Reignition delay and minimum duty cycle from residual electrons

1. Premises and notation

The power of a discharge is switched on for a time t_on and off for a time t_off. The period is T = t_on + t_off, the pulse frequency is f = 1/T, and the duty cycle is D = t_on/T, with 0 < D < 1. Each ν below is a rate per electron, in s⁻¹, with no factor 2π. Within each phase the time t is counted from the start of that phase.

P1. The electrons are described by a continuous density n(t), averaged over a fixed volume V.

P2. The gas has a uniform, constant density n_g and a constant composition. An ionising collision adds one free electron, at the instantaneous rate ν_ion. An attaching collision removes one, at the rate ν_a = k_a n_g. Both rates are uniform in space.

P3. The walls, wafer included, take up ν_w nV electrons per unit time. Attachment and wall loss are the two loss channels of the model. Their sum ν_d = ν_a + ν_w is positive and constant, with the same value in both phases.

P4. Ionisation follows the power without lag. With the power off, ν_ion = 0. At switch-on it jumps to ν_i = k_i n_g, with ν_i > ν_d.

P5. There is no other source of electrons: no detachment from negative ions, no emission from surfaces, no ionisation by excited neutrals or radiation.

P6. The supply limits the density to a ceiling n_s. During a pulse ν_ion keeps the value ν_i while n < n_s. When n reaches n_s, ν_ion drops to ν_d and stays there until the pulse ends.

Sections 2 to 5 use all six premises. Sections 6 to 9 state which of them they replace.

2. Electron balance

Let n_e be the local electron density and Γ the electron flux density. By P2 and P5 the continuity equation is

∂n_e/∂t + ∇·Γ = (ν_ion − ν_a) n_e.

Integrate over V. The rates are uniform and come out of the integral. By the divergence theorem the flux term becomes the outflow through the walls, which P3 sets to ν_w nV. Division by V gives

dn/dt = (ν_ion − ν_d) n.  (1)

With P4 and P6 this takes the forms

dn/dt = −ν_d n  (power off),  (2)

dn/dt = g n,  g = ν_i − ν_d > 0  (power on, n < n_s),  (3)

and dn/dt = 0 at the ceiling. The right side of (1) is bounded, so n is continuous at each switching instant. It is also proportional to n, so n = 0 is a solution: a pulse has to start from the electrons left over from the previous one.

3. Residual density and reignition delay

Let the density at switch-off be n₀, with 0 < n₀ ≤ n_s. Equation (2) gives n(t) = n₀ exp(−ν_d t). The residual density at the end of the off phase is

n_r = n₀ exp(−a),  a = ν_d t_off.  (4)

The number a counts the e-foldings lost. By continuity n_r is the initial value for (3), so during the next pulse

n(t) = n_r exp(gt) = n₀ exp(gt − a).  (5)

Define the reignition delay t_ig as the time with power on that the density needs to return to n₀. Since n₀ ≤ n_s, the ceiling does not act earlier, and (5) holds over the whole interval. Setting n(t_ig) = n₀ gives g t_ig = a, that is

t_ig = ν_d t_off/(ν_i − ν_d).  (6)

The density n₀ has cancelled. The delay is linear in t_off, because the logarithm of n falls linearly in time and then rises linearly in time. At fixed t_off it grows without bound as ν_i approaches ν_d from above.

The delay can also be referred to a lower level φn₀, with exp(−a) < φ ≤ 1. Equation (5) then gives gt − a = ln φ, or

t_φ = s t_off − (1/g) ln(1/φ),  s = ν_d/g.  (7)

The choice of level changes the intercept of this straight line and leaves its slope s unchanged. For a known φ < 1 the intercept determines g, the slope then determines ν_d = sg, and ν_i = g + ν_d.

4. Minimum duty cycle

Recovery within each pulse means that the density is back at n₀ before the power goes off: t_on > t_ig. Insert t_on = DT, t_off = (1 − D)T and (6):

DT > ν_d (1 − D)T/(ν_i − ν_d).

Multiply by (ν_i − ν_d)/T. This factor is positive by P4, so the inequality keeps its direction:

Dν_i − Dν_d > ν_d − Dν_d.

The terms Dν_d cancel, which leaves

D > D_min = ν_d/ν_i.  (8)

Each step is reversible, so (8) is necessary and sufficient for recovery within the pulse. At D = D_min the density returns to n₀ at the instant of switch-off.

Consequences:

(a) The period has dropped out. Under P1 to P6 the minimum duty cycle is independent of the pulse frequency.

(b) Condition (8) can be written Dν_i > ν_d. Ionisation acts for the fraction D of the time and loss acts all the time, so the condition compares their period averages below the ceiling.

(c) Dividing the numerator and denominator of (6) by ν_i gives

t_ig = t_off D_min/(1 − D_min),  D_min = s/(1 + s).  (9)

The slope of the delay against t_off thus fixes the minimum duty cycle. At a fixed pulse length, recovery requires t_off < t_on (1 − D_min)/D_min.

(d) In terms of the rate coefficients,

D_min = k_a/k_i + ν_w/(k_i n_g).  (10)

At fixed k_a, k_i and ν_w, a higher gas density reduces the wall term and leaves the attachment term unchanged. No gas density brings D_min below k_a/k_i.

5. The pulse train

Let x_k be the density at the end of pulse k, with 0 < x₀ ≤ n_s. The off phase multiplies it by exp(−a). The next pulse multiplies the result by exp(b), with b = g t_on, unless the ceiling is reached first. The gain per period below the ceiling is M = exp(b − a). Since

b − a = (ν_i − ν_d)DT − ν_d(1 − D)T = (Dν_i − ν_d)T,

the gain is

M = exp[ν_i T (D − D_min)].  (11)

With the ceiling included,

x_(k+1) = min(n_s, M x_k),  and by induction x_k = min(n_s, Mᵏ x₀).  (12)

There are three cases.

D < D_min. Then M < 1 and x_k falls geometrically to zero. The density in the period that follows pulse k does not exceed x_k, so the discharge dies out, although n grows during each pulse.

D = D_min. Then M = 1, and each starting value repeats from period to period.

D > D_min. Then M > 1, and the ceiling is reached in the first pulse with k ≥ ln(n_s/x₀)/ln M. From then on n(t) is periodic, with n₀ = n_s.

In the last case a period consists of a decay of length t_off, a growth of length t_ig, and a plateau at n_s of length t_on − t_ig. By (9) the plateau takes up the fraction

D_eff = (t_on − t_ig)/T = D − (1 − D) D_min/(1 − D_min) = (D − D_min)/(1 − D_min)  (13)

of the period. It rises linearly from 0 at D = D_min to 1 as D → 1.

For the mean density, integrate n over the three parts. The decay contributes n_s[1 − exp(−a)]/ν_d. The growth runs between the same two densities at the rate g and contributes n_s[1 − exp(−a)]/g. The plateau contributes n_s D_eff T. With 1/ν_d + 1/g = ν_i/(ν_d g), the period average is

⟨n⟩/n_s = D_eff + ν_i [1 − exp(−a)]/(ν_d g T).  (14)

6. Gradual saturation

Replace P6 by a net growth rate that depends on the density during the pulse:

dn/dt = G(n) n,  G(0) = g,  G(n) ≤ g,  (15)

with G continuously differentiable. Integrating d(ln n)/dt over one period gives

ln(x_(k+1)/x_k) = −a + ∫ G(n(t)) dt ≤ b − a = ln M,

where the integral runs over the pulse. For M < 1 it follows that x_k ≤ Mᵏ x₀ → 0.

For M > 1, note that the density during the pulse stays below or at M x_k, because G ≤ g. As x_k → 0, G therefore tends to g uniformly over the pulse, and x_(k+1)/x_k tends to M. A sufficiently small density then grows from pulse to pulse. The boundary between decay and growth of a small density is thus D_min = ν_d/ν_i for each law of the form (15).

The logistic law G(n) = g(1 − n/n_s) can be solved in closed form. Put w = 1/n. Then dw/dt = −G(n)/n = −g(w − 1/n_s), which is linear, with the solution

1/n(t) = 1/n_s + (1/n_r − 1/n_s) exp(−gt).  (16)

Insert n_r = x_k exp(−a) and t = t_on:

1/x_(k+1) = 1/(M x_k) + [1 − exp(−b)]/n_s.  (17)

This map is linear in 1/x, with slope 1/M. For M > 1 the distance of 1/x_k from the fixed point shrinks by the factor 1/M in each period, so each positive starting value converges to

x* = n_s (1 − 1/M)/[1 − exp(−b)].  (18)

Here x* < n_s, because 1/M > exp(−b), and x* → 0 as D falls to D_min. For M = 1, (17) adds the same positive amount to 1/x in each period, so x_k → 0. With logistic saturation, a periodic state of positive density therefore exists if and only if D > D_min.

In that state let t_half be the time from switch-on at which n = n_s/2, and suppose that n_r < n_s/2 < x*. Equation (16) gives exp(g t_half) = n_s/n_r − 1. With n_r = x* exp(−a), (18) and exp(a − b) = 1/M,

n_s/n_r − 1 = [exp(a) − 1/M]/(1 − 1/M) − 1 = [exp(a) − 1]/(1 − 1/M).

Take the logarithm, split off the factor exp(a), and use a/g = t_ig:

t_half = t_ig + (1/g) ln{[1 − exp(−a)]/(1 − 1/M)}.  (19)

The logarithm tends to zero when exp(−a) and 1/M both do. In that limit (6) gives the time to half the saturation density.

7. Different loss rates in the two phases

Return to P6 and relax P3: the loss rate is ν_off with the power off and ν_on with the power on, where ν_i > ν_on. At the ceiling ν_ion drops to ν_on. The steps of Section 3 are unchanged, with a = ν_off t_off and g = ν_i − ν_on. The recovery condition g t_on > a becomes (ν_i − ν_on)D > ν_off(1 − D). Collecting the terms in D gives

t_ig′ = ν_off t_off/(ν_i − ν_on),  D > D_min′ = ν_off/(ν_i − ν_on + ν_off).  (20)

For ν_off = ν_on = ν_d these reduce to (6) and (8). The threshold D_min′ increases with ν_off, so it exceeds ν_on/ν_i if and only if ν_off > ν_on. The relations (9) keep their form, with the slope s = ν_off/(ν_i − ν_on).

8. A finite number of residual electrons

Restore P3 and replace P1 by a count of individual electrons. At switch-off there are K = n_s V of them. In a time dt each is lost with probability ν_d dt and, with the power on, produces one more electron with probability ν_i dt. The electrons act independently, and the ceiling is left out during the regrowth.

One electron survives the off phase with probability exp(−a). Let Q(t) be the probability that one electron present at switch-on has left no free electron, itself included, after a time t. Divide according to what happens in the first interval dt. The electron is lost, or it becomes two electrons whose lines both have to die out, or nothing happens:

Q(t + dt) = ν_d dt + ν_i dt Q(t)² + [1 − (ν_i + ν_d) dt] Q(t).

In the limit dt → 0,

dQ/dt = (1 − Q)(ν_d − ν_i Q),  Q(0) = 0.  (21)

Separation of variables gives (1 − Q)/(ν_d − ν_i Q) = exp(gt)/ν_d, hence

Q(t) = ν_d [1 − exp(−gt)]/[ν_i − ν_d exp(−gt)].  (22)

Q rises from 0 towards ν_d/ν_i. The ratio that sets the minimum duty cycle is thus also the probability that the line of a single seed electron dies out under continued power.

An electron present at switch-off has a surviving line at time t of the next pulse with probability y = exp(−a)(1 − Q), and y ≥ exp(−a)(1 − D_min). By independence, the probability that no electron is left is P₀ = (1 − y)^K. Since 1 − y ≤ exp(−y),

P₀ ≤ exp[−K exp(−a)(1 − D_min)].  (23)

Choose a tolerated failure probability ε per pulse, with ln(1/ε) < K(1 − D_min). The right side of (23) is at most ε when K exp(−a)(1 − D_min) ≥ ln(1/ε). A sufficient condition for P₀ ≤ ε is therefore

t_off ≤ t_max = (1/ν_d) ln[K(1 − D_min)/ln(1/ε)].  (24)

At a given duty cycle this reads f ≥ (1 − D)/t_max.

For a bound in the other direction, note that reignition fails if no electron survives the off phase. Bernoulli's inequality then gives

P₀ ≥ [1 − exp(−a)]^K ≥ 1 − K exp(−a).  (25)

If K exp(−a) ≪ 1, failure has a probability close to 1, whatever the duty cycle. With a finite number of electrons, (8) has to be supplemented by a limit on the off time, and this limit grows logarithmically with K.

9. A constant background source

Restore P1 and replace P5 by a constant source S of electrons per unit volume and time, such as detachment from a fixed stock of negative ions. Take 0 < S < ν_d n_s, let the ceiling hold the density at n_s as before, and let the off phase start from n_s.

With the power off, dn/dt = −ν_d n + S. The density relaxes towards S/ν_d, and the residual density is

n_rS = S/ν_d + (n_s − S/ν_d) exp(−a).  (26)

With the power on, dn/dt = gn + S, so n + S/g grows as exp(gt). The time to return to n_s is

t_S = (1/g) ln[(n_s + S/g)/(n_rS + S/g)].  (27)

To compare this with (6), define σ = Sν_i exp(a)/(ν_d g n_s). The denominator in (27) is at most n_s exp(−a) + S(1/ν_d + 1/g) = n_s exp(−a)(1 + σ), and the numerator is at least n_s. This gives a lower bound on t_S. For an upper bound, use n_rS ≥ n_s exp(−a) and the fact that adding S/g to both terms of a ratio above 1 reduces the ratio. Together,

t_ig − (1/g) ln(1 + σ) ≤ t_S ≤ t_ig.  (28)

For σ ≪ 1 the source changes the delay by no more than σ/g, a small part of one e-folding time of the growth.

As t_off increases, n_rS falls towards S/ν_d, and t_S rises towards the finite limit

t_∞ = (1/g) ln[ν_d (g n_s + S)/(ν_i S)].  (29)

A pulse longer than t_∞ restores the density after an off phase of any length. With a source, (8) is still sufficient for recovery by (28), but it is no longer necessary.

10. Numerical illustration: a pulsed SF₆ silicon etcher

Take a model etcher of volume V = 0.01 m³, filled with SF₆ at a pressure p = 1 Pa and a gas temperature T_g = 300 K. It is pulsed at f = 25 kHz with D = 0.5. The silicon wafer counts as part of the wall. The following are assumed parameters, so the results are those of the model:

ionisation coefficient during the pulse, k_i = 6 × 10⁻¹⁵ m³/s;
attachment coefficient, k_a = 2 × 10⁻¹⁵ m³/s;
wall loss rate, ν_w = 2 × 10⁴ s⁻¹;
density ceiling, n_s = 10¹⁶ m⁻³.

Rates. The ideal gas law gives n_g = p/(k_B T_g) = 2.41 × 10²⁰ m⁻³, with k_B the Boltzmann constant. Hence

ν_i = 1.45 × 10⁶ s⁻¹,
ν_a = 4.83 × 10⁵ s⁻¹,
ν_d = 5.03 × 10⁵ s⁻¹,
g = 9.46 × 10⁵ s⁻¹.

Attachment makes up 96 % of the loss, and the electrons decay with the time constant 1/ν_d = 1.99 μs.

Threshold. Equation (8) gives D_min = 0.347. By (10), attachment contributes k_a/k_i = 0.333 to this value. The chosen duty cycle lies above the threshold.

Delay. The period is T = 40 μs, with t_on = 20 μs and t_off = 20 μs. The off phase costs a = 10.1 e-foldings and leaves n_r = 4.29 × 10¹¹ m⁻³. By (6),

t_ig = 10.6 μs.

The plateau lasts 9.37 μs, so D_eff = 0.234. Equation (14) gives ⟨n⟩/n_s = 0.310. With logistic saturation the gain M = 7000 enters (19), and t_half exceeds t_ig by 0.11 ns.

Electron count. Of the K = 1.0 × 10¹⁴ electrons at switch-off, a mean number of 4.3 × 10⁹ survive. For a tolerance ε = 10⁻⁶, (24) gives t_max = 58.0 μs, which is longer than t_off. At this duty cycle (24) is met for f ≥ 8.62 kHz. At f = 5 kHz and the same D, condition (8) still holds, but by (25) the probability of reignition is at most 1.4 × 10⁻⁸.

Dependence on P3 and P5. If the loss rate in the off phase is assumed to be 2 times ν_d, with the on phase unchanged, (20) raises the threshold to 0.515, above the chosen duty cycle. If instead a background source is added, σ reaches 1 at S = 1.4 × 10¹⁷ m⁻³ s⁻¹, where (27) gives a delay of 9.90 μs.

Below the threshold. Return to P1 to P6 and lower the duty cycle to D = 0.25 at f = 25 kHz. The off time becomes 30 μs and the delay 16.0 μs, while the pulse lasts 10 μs. The density does not recover: by (11) each period multiplies it by M = 0.0036, and the discharge dies out.

The duty cycle D is varied in the figure at the fixed frequency f = 25 kHz, with the rates given above: the pulse length t_on rises with D, while the delay t_ig of (6) falls. The two lines cross at D_min = 0.347; to the right of this point the density recovers within the pulse, and the gap between them is the length of the plateau. With an off-phase loss rate of 2 times ν_d, the longer delay t_ig′ of (20) moves the crossing to D_min′ = 0.515.

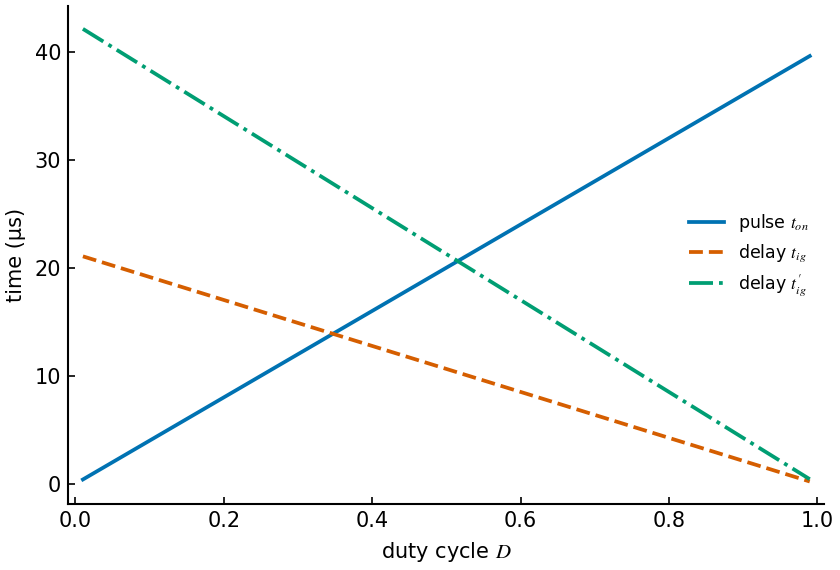

